# Rotational grinding marks: their curve and spacing

**Premises and conventions for all problems.** A flat wafer of radius $R$ turns about its centre $O$. A cup wheel turns about a fixed centre $C$, and its grits sit on a circle of radius $R_w$. The distance $OC$ equals $R_w$, so every grit passes through $O$ once per wheel turn. Both axes are taken perpendicular to the wafer plane, and $R<2R_w$.

Both spins are viewed from above the ground face and counted positive when counterclockwise. The angular velocities $\omega_w>0$ (wheel) and $\omega_s$ (wafer) are constant, and

$$s=\frac{\omega_s}{\omega_w}.$$

Thus $s>0$ means that wafer and wheel turn in the same sense, and $s<0$ that they turn in opposite senses. A grit is at $O$ at time $t=0$, and $\theta=\omega_w t$ is the angle that the wheel has turned since then. The grit cuts on its way from the centre to the edge. Points of the plane are written as complex numbers $x+iy$ with origin $O$.

## Problem 1. The path in the laboratory

Place the wheel centre at $C=iR_w$.

(a) Find the distance $r$ of the grit from $O$ and its polar angle in the laboratory as functions of $\theta$.

(b) Find the wheel angle $\theta_e$ at which the grit reaches the wafer edge.

### Solution 1

(a) At $t=0$ the vector from $C$ to the grit is $-iR_w$. The wheel turns this vector by $\theta$, so the grit is at

$$z_{\rm lab}=iR_w-iR_w e^{i\theta}=iR_w\left(1-e^{i\theta}\right).$$

Taking out the factor $e^{i\theta/2}$ gives

$$1-e^{i\theta}=e^{i\theta/2}\left(e^{-i\theta/2}-e^{i\theta/2}\right)=-2i\,e^{i\theta/2}\sin\frac{\theta}{2},$$

and therefore

$$z_{\rm lab}=2R_w\sin\frac{\theta}{2}\;e^{i\theta/2}.$$

For $0\le\theta\le\pi$ the sine is not negative. The distance and the polar angle are then

$$r=2R_w\sin\frac{\theta}{2},\qquad \phi_{\rm lab}=\frac{\theta}{2}.$$

(b) Setting $r=R$ gives

$$\theta_e=2\arcsin\frac{R}{2R_w}.$$

Since $R<2R_w$, this angle is smaller than $\pi$, and $r$ grows steadily from 0 to $R$ during the cut.

## Problem 2. The mark on the wafer

(a) Transform the path to axes fixed in the wafer, which coincide with the laboratory axes at $t=0$.

(b) Eliminate $\theta$ and describe the cases $s=0$ and $s=1/2$.

(c) Suppose that the grit cuts on its way from the edge to the centre instead. How is the new mark related to the old one?

### Solution 2

(a) While the wheel turns by $\theta$, the wafer turns by $\omega_s t=s\theta$. A point that is fixed in the laboratory therefore moves backwards through $s\theta$ as seen from the wafer. Its coordinate in the wafer axes is

$$z=z_{\rm lab}\,e^{-is\theta}=2R_w\sin\frac{\theta}{2}\;e^{i(1/2-s)\theta}.$$

The mark is thus given by

$$\boxed{\,r=2R_w\sin\frac{\theta}{2},\qquad \phi=\frac{\theta}{2}-s\theta,\qquad 0\le\theta\le\theta_e\,}$$

The minus sign belongs to the convention that $s$ is positive for equal senses of rotation.

(b) The first equation gives $\theta=2\arcsin(r/2R_w)$. Insertion in the second gives

$$\phi(r)=(1-2s)\arcsin\frac{r}{2R_w}.$$

For $s=0$ the wafer stands still, and the mark is the arc of the wheel circle itself. For $s=1/2$ the angle $\phi$ vanishes at every $r$, and the mark is a straight radius. For $s<1/2$ the mark bends counterclockwise on its way outwards, and for $s>1/2$ it bends clockwise.

(c) The inward path belongs to negative wheel angles. Replacing $\theta$ by $-\theta$ gives

$$z(-\theta)=-2R_w\sin\frac{\theta}{2}\;e^{-i(1/2-s)\theta}=-\overline{z(\theta)}.$$

The operation $z\to-\bar z$ reverses $x$ and keeps $y$. The new mark is the mirror image of the old one in the $y$ axis of the wafer.

## Problem 3. Direction and curvature

(a) Let $\psi$ be the angle from the outward radius to the tangent of the mark, positive towards increasing $\phi$. Find $\tan\psi$ as a function of $r$.

(b) Find the signed curvature $\kappa_0$ of the mark at the wafer centre.

### Solution 3

(a) During a small step the grit moves by $dr$ along the radius and by $r\,d\phi$ across it. From Problem 2,

$$\frac{dr}{d\theta}=R_w\cos\frac{\theta}{2},\qquad r\frac{d\phi}{d\theta}=2R_w\left(\frac12-s\right)\sin\frac{\theta}{2}=(1-2s)R_w\sin\frac{\theta}{2}.$$

Their ratio is

$$\tan\psi=(1-2s)\tan\frac{\theta}{2}=\frac{(1-2s)\,r}{\sqrt{4R_w^2-r^2}}.$$

The last form uses $\sin(\theta/2)=r/2R_w$ and the positive cosine that belongs to $\theta<\pi$. At $r=0$ the tangent is radial for every $s$.

(b) Writing the sine in exponentials turns the mark into

$$z=-iR_w\left[e^{i(1-s)\theta}-e^{-is\theta}\right].$$

Differentiating once and twice, then setting $\theta=0$, gives

$$z'(0)=R_w\left[(1-s)+s\right]=R_w,$$

$$z''(0)=iR_w\left[(1-s)^2-s^2\right]=iR_w(1-2s).$$

The signed curvature of a plane curve is $\kappa=\mathrm{Im}(\overline{z'}z'')/|z'|^3$, positive for a turn to the left. At the centre this becomes

$$\kappa_0=\frac{1-2s}{R_w}.$$

For $0<s<1/2$ the mark is less curved at the centre than the wheel rim. For $s<0$ it is more strongly curved there.

## Problem 4. Marks of later passages

(a) Another grit on the same circle reaches $O$ when the wheel has turned by $\alpha$ since $t=0$. How does its mark lie relative to the first one?

(b) Find the arc between two successive marks of one grit, measured along a circle of radius $r$ about the wafer centre.

(c) Find the straight distance between the same two points.

(d) What becomes of the arc if $n$ equally spaced grits all leave marks?

### Solution 4

(a) Count $\theta$ from the passage of the second grit through $O$. Its laboratory position is the same function of $\theta$ as before, because all grits run on the same circle. The wafer, however, has now turned by $s(\theta+\alpha)$ since $t=0$. Hence

$$r=2R_w\sin\frac{\theta}{2},\qquad \phi_\alpha=\left(\frac12-s\right)\theta-s\alpha.$$

The second mark is the first one rotated rigidly by $-s\alpha$. The shift runs against the spin of the wafer.

(b) One and the same grit returns to $O$ after a full wheel turn, so $\alpha=2\pi$. The rotation between successive marks has the magnitude $2\pi|s|$. On the circle of radius $r$ this is the arc

$$\boxed{\,\Delta(r)=2\pi r|s|\,}$$

The wheel radius has dropped out. It shapes the single mark but leaves the spacing unchanged.

(c) Two points at equal distance $r$ from $O$, separated by the angle $2\pi|s|$, have the chord

$$d(r)=2r\left|\sin(\pi s)\right|.$$

(d) Successive passages are now separated by $\alpha=2\pi/n$. The arc between their marks is $2\pi r|s|/n$. The result of part (b) therefore requires a cause of marking that acts once per wheel turn, such as one protruding grit.

## Problem 5. The closed pattern

One grit marks the wafer at every wheel turn, and all its tracks are kept in the drawing. Let $|s|=p/q$, where $p$ and $q$ are positive integers without a common factor.

(a) How many different marks arise, and after how many turns does the pattern close?

(b) Find the arc between neighbouring marks in the complete pattern. When does it equal the arc between successive marks?

(c) What happens if $s$ is irrational?

### Solution 5

(a) By Problem 4 the mark of wheel turn number $k$ is the first mark rotated by $-2\pi ks$. Marks $k$ and $k'$ coincide if, and only if, these rotations differ by whole turns. This means that $(k-k')p/q$ is an integer. Since $p$ and $q$ have no common factor, $q$ must divide $k-k'$.

The turns $k=0,1,\dots,q-1$ thus give $q$ different marks, and turn $q$ retraces the first. During $q$ wheel turns the wafer makes $q|s|=p$ turns. The pattern closes after $q$ wheel turns, or $p$ wafer turns.

(b) All $q$ rotations are multiples of $2\pi/q$, and one full turn contains $q$ such multiples. Every multiple is therefore occupied once, and the neighbouring marks are separated by

$$\Delta_{\rm nb}(r)=\frac{2\pi r}{q}.$$

The successive marks are separated by $2\pi r\,p/q$, which is $p$ times as much. The two arcs are equal when $p=1$, so that the wheel makes a whole number of turns during one wafer turn. For $1<p<q$ the later wafer turns place marks between the earlier ones.

(c) A coincidence would require $(k-k')s$ to be an integer with $k\ne k'$. This would make $s$ rational. For irrational $s$ no mark is retraced, and the number of marks grows by one at each wheel turn.

## Problem 6. Reading the speed ratio from one mark

The wheel radius is known, and the angle $\phi_e$ through which a mark sweeps between centre and edge has been read. The wheel is known to turn counterclockwise, and the grit cuts outwards. Find $s$ with its sign.

### Solution 6

At the edge, the curve of Problem 2 gives

$$\phi_e=(1-2s)\arcsin\frac{R}{2R_w}.$$

Solving for the speed ratio,

$$s=\frac12\left[1-\frac{\phi_e}{\arcsin(R/2R_w)}\right].$$

A sweep larger than $\arcsin(R/2R_w)$ means opposite senses of rotation. A smaller sweep means equal senses. The spacing depends on $|s|$ alone and cannot decide between them.

## Problem 7. A silicon carbide wafer under the wheel

A SiC wafer of diameter 150 mm turns at 100 rpm under a wheel that turns at 2000 rpm. The wheel radius is an assumed model parameter, $R_w=$ 100 mm. The wheel turns counterclockwise, and one protruding grit cuts from the centre to the edge.

(a) Find $\theta_e$ and the shape of the mark for both possible senses of wafer rotation.

(b) Find the number of marks and their spacing at one third, two thirds and the whole of the wafer radius.

(c) One mark is read to sweep through 24.2° between centre and edge. In which sense did the wafer turn?

(d) The wafer speed is raised to 300 rpm. What happens to the spacing at the edge?

### Solution 7

(a) The wafer radius is $R=$ 75 mm. It is smaller than $2R_w$, as the premises require. The wheel angle of one cut is

$$\theta_e=2\arcsin\frac{R}{2R_w},$$

which is 44.0°. The speed ratio is $s=+1/20$ for equal senses and $s=-1/20$ for opposite senses. The factor $1-2s$ is then $9/10$ or $11/10$.

With these factors, Problem 3 gives the radius of curvature at the centre and the tangent angle at the edge:

| Quantity | Equal senses | Opposite senses |
|---|---:|---:|
| $1/\kappa_0$ in mm | 111 | 90.9 |
| $\psi$ at the edge in degrees | 20.0 | 24.0 |

The mark is straighter at the centre when wafer and wheel turn in the same sense.

(b) Here $p=1$ and $q=$ 20. The pattern consists of 20 marks and closes after one wafer turn. Successive marks are also neighbours, separated by an angle of 18°. The curve $\phi(r)$ and the arc $\Delta(r)=2\pi r|s|$ take these values:

| $r$ in mm | $\phi$ in degrees, equal senses | $\phi$ in degrees, opposite senses | $\Delta$ in mm |
|---:|---:|---:|---:|
| 25 | 6.46 | 7.90 | 7.85 |
| 50 | 13.0 | 15.9 | 15.7 |
| 75 | 19.8 | 24.2 | 23.6 |

The spacing grows in proportion to $r$ and is the same for both senses. At the edge the straight distance between neighbouring marks is $2R\sin(\pi|s|)$, or 23.5 mm.

The sweep angles and curvatures rest on the assumed wheel radius. The number of marks and their spacing do not. No property of silicon carbide enters, because the derivation uses lengths and speeds alone.

(c) Problem 6 turns the reading into $s=$ −0.0494. Of the two candidates $+1/20$ and $-1/20$, the second lies nearer. In this model the wafer turned against the wheel, that is, clockwise.

The plot below shows $\phi(r)$ from the centre to the edge for both senses of wafer rotation and for a wafer at rest, with $R_w=$ 100 mm held fixed. The curves separate steadily on the way outwards. At the edge the curve for opposite senses meets the reading of 24.2°, while the one for equal senses ends at 19.8°.

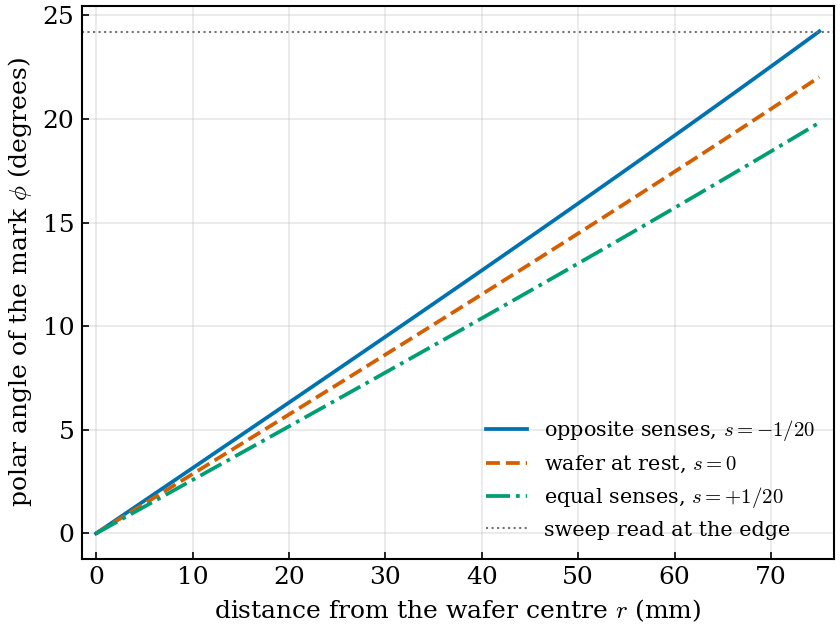

(d) The new ratio is $|s|=3/20$, so $p=3$ while $q$ is unchanged. Successive marks at the edge are now 70.7 mm apart. Three wafer turns interleave their marks, and the complete pattern again has 20 marks. The neighbouring marks at the edge remain 23.6 mm apart. Tripling the wafer speed has tripled the step between successive marks without changing the spacing of the finished pattern.